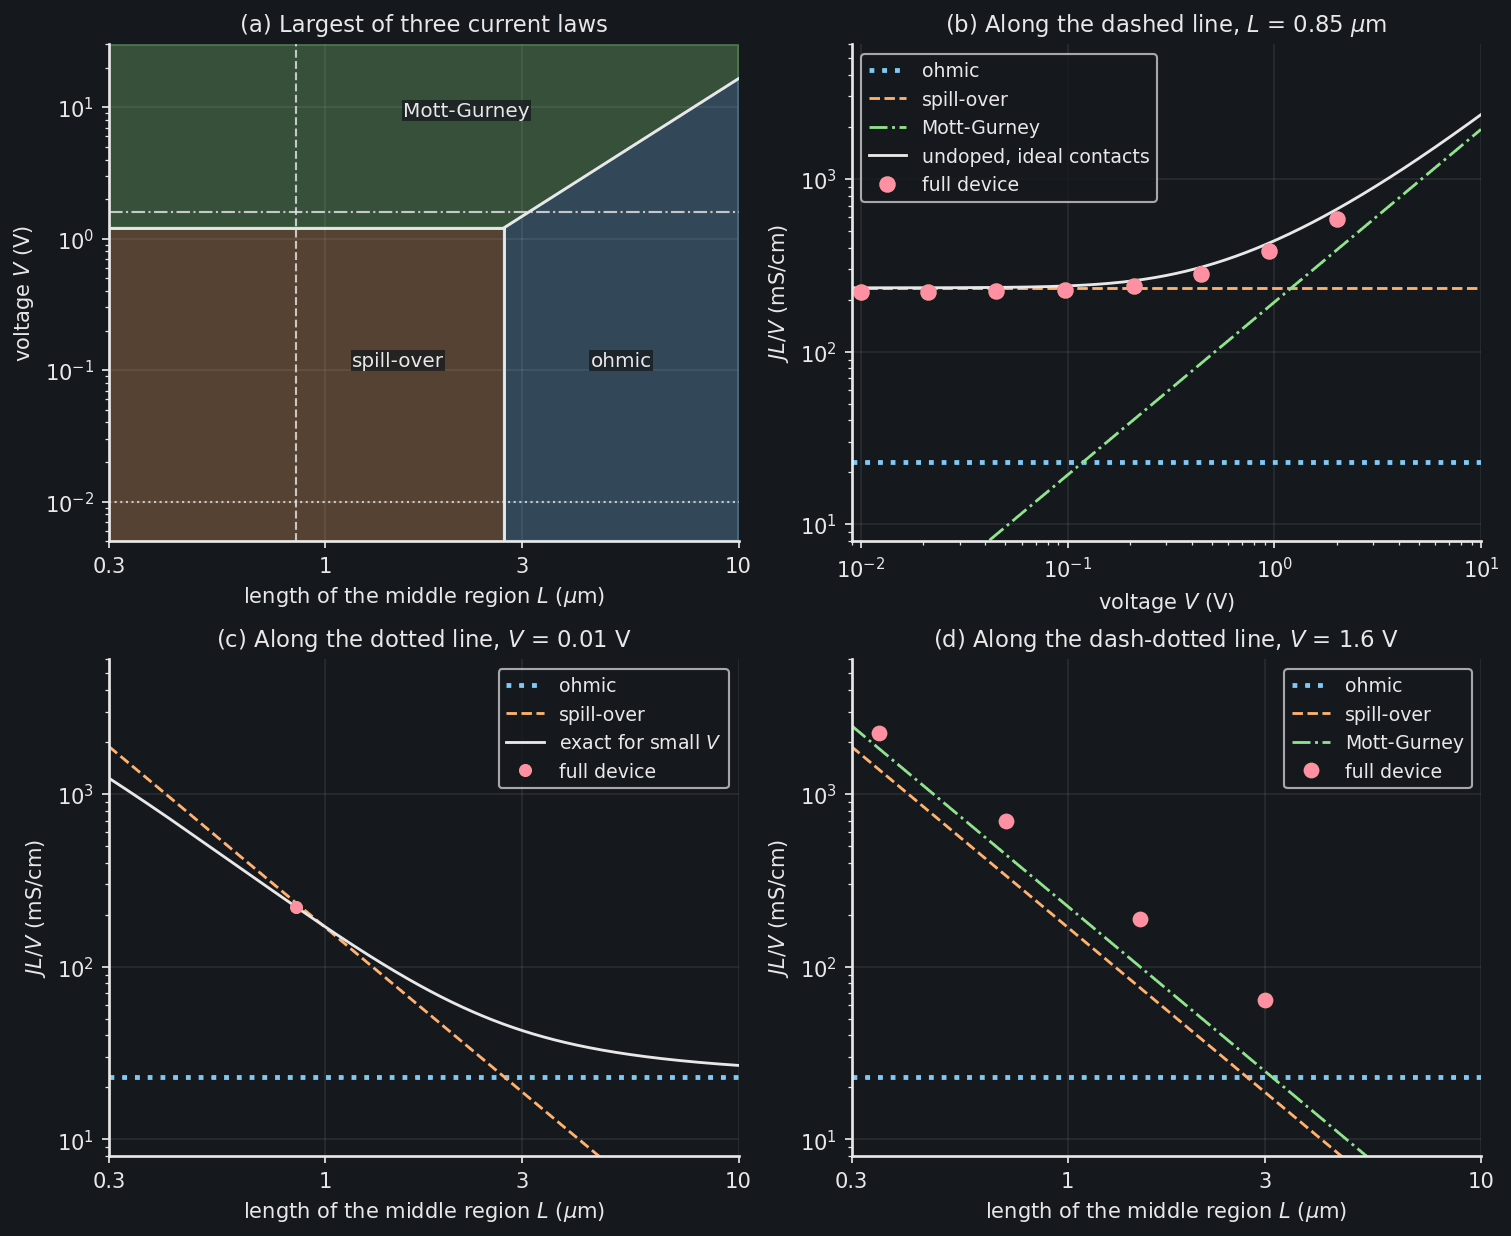

Three laws for the current through a lightly doped, silicon-like layer between heavily doped ends, at 400 K. Each wins somewhere in (a). What catches my eye is the border between brown and green: dead flat. Making the layer several times longer doesn't change the voltage at which Mott-Gurney overtakes spill-over. Why not?

Idea: both laws describe electrons borrowed from the ends, so both thin out with length in the same way. In (d) the orange and green lines do run parallel. Heat drives the borrowing in one case, the applied voltage $V$ in the other:

$$\left(\frac{JL}{V}\right)_{\text{spill}}=\frac{4\pi^2\varepsilon\mu V_t}{L^2},\qquad \left(\frac{JL}{V}\right)_{\text{MG}}=\frac{9\,\varepsilon\mu V}{8L^2}$$

($J$ current density, $L$ layer length, $\varepsilon$ permittivity, $\mu$ mobility, $V_t=kT/q$.)

Set them equal. Length, permittivity and mobility all cancel:

$$V=\frac{32\pi^2}{9}V_t\approx 35.1\times 0.0345\ \text{V}\approx 1.21\ \text{V}$$

Check against the height of the flat border: it fits. So that border is a thermometer. At 300 K, with $V_t=0.0259$ V, it should drop to about 0.91 V.

The ohmic law uses the layer's own donors, which don't thin out with length. Hence its win on the right. Four times the donors would lift the blue line in (c) fourfold; orange falls as $1/L^2$, so they'd meet at half the present length. I can pencil the new vertical border into (a).

How far to trust a winner? In (b), where orange and green cross, the white curve stands about twice as high as either. Near a border, the largest law alone is a poor estimate of the current.

Caution for the green region: the mobility is held constant, yet at every pink point in (d) the fastest electrons exceed a typical saturation velocity for such a material. A real layer would carry less current there.

Timing: the run behind this took 0.27 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
